INTERPOLY-FIELD BOUND ON THE PROGRAMMABLE WINDOW

Premises
– Floating gate between control gate and grounded channel; uniform fields, no parasitic flux. Work-function differences and the voltage drop in the semiconductor are set to zero during programming.
– Interpoly dielectric: E_i, t_i, ε_i, A_i. Tunnel dielectric: E_t, t_t, ε_t, A_t. Fields count positive from control gate towards channel.
– Q ≥ 0: magnitude of the stored electron charge. ΔV_T: threshold rise above the neutral cell.
– Constant control-gate voltage V; the pulse ends when the tunnel field has fallen to E_t. Interpoly limit: E_i ≤ E_m.
– β = ε_t A_t/(ε_i A_i).

Model cell: flat (A_t = A_i), t_t = 8 nm, t_i = 12 nm. Assumed relative permittivities: 3.9 (tunnel oxide), 9 (alumina interpoly layer). Assumed fields: E_m = 0.6 V/nm, final E_t = 1 V/nm. Hence β = 0.433. All numbers below are the model's.

WRONG ATTEMPT (the answer is false)
1. Neutral gate at the start: E_i0 = β E_t0.
2. Voltage sum: V = t_i E_i0 + t_t E_t0 = E_i0 (t_i + t_t/β).
3. The interpoly field is largest at the start, so set E_i0 = E_m: V = E_m (t_i + t_t/β) = 18.3 V.
4. At the end ΔV_T = V − E_t (t_t + β t_i).
5. "Window": ΔV_T = 5.08 V.

Symptom
Put the end state back into the voltage sum:
E_i = (V − t_t E_t)/t_i = 0.856 V/nm > E_m.
The answer breaks the limit it was built on.

Faulty line
Line 3. Stored electrons lower the floating-gate potential. At fixed V this lowers the tunnel field and raises the interpoly field. The limit must be imposed at the end of the pulse.

MENDED DERIVATION
1. Gauss's law on the floating gate:
ε_i A_i E_i = ε_t A_t E_t + Q.
2. Threshold: the channel reaches threshold at the same floating-gate potential and tunnel flux, with or without Q. The interpoly field must then be larger by Q/(ε_i A_i), so
ΔV_T = t_i Q/(ε_i A_i).
3. Eliminate Q:
ΔV_T = t_i (E_i − β E_t), both fields at the end of the pulse.
4. Add V = t_i E_i + t_t E_t and solve:
E_i = (β V + t_t ΔV_T/t_i)/(t_t + β t_i),
E_t = (V − ΔV_T)/(t_t + β t_i).
At fixed V, E_i rises with ΔV_T, so its largest value is the final one.
5. Impose E_i ≤ E_m there:

ΔV_T ≤ t_i [E_m − E_t ε_t A_t/(ε_i A_i)]

Equality holds at V = t_i E_m + t_t E_t.

The line for the wrong voltage starts at the limit E_m and lies above it for every positive ΔV_T, while the line for the mended voltage reaches E_m only at the end of its pulse. Plotted is E_i against ΔV_T in the model cell (t_t = 8 nm, t_i = 12 nm, β = 0.433), with V held at 18.3 V (wrong) or 15.2 V (mended). The vertical lines mark where the tunnel field has fallen to E_t = 1 V/nm and the pulse ends.

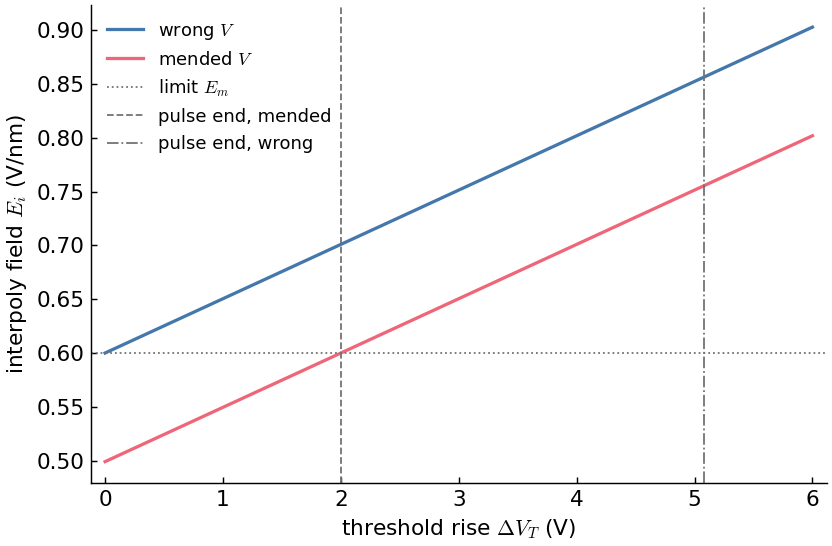

Consequence: a positive rise needs E_m > β E_t. In a flat cell with equal permittivities β = 1, so E_m > E_t is required. The fields assumed here fail that test, but pass it with the alumina layer: β E_t = 0.433 V/nm < E_m.

SIZE OF THE ERROR

Quantity: wrong / mended
V: 18.3 V / 15.2 V
Initial E_i: 0.6 V/nm / 0.499 V/nm
Final E_i: 0.856 V/nm / 0.6 V/nm
ΔV_T: 5.08 V / 2 V

The slip overstates the window by 3.08 V. Factoring the wrong result gives

ΔV_T(wrong) = t_i (E_m − β E_t) [1 + t_t/(β t_i)].

The bracket is 1 + C_i/C_t, with C_i = ε_i A_i/t_i and C_t = ε_t A_t/t_t. Here it equals 2.54.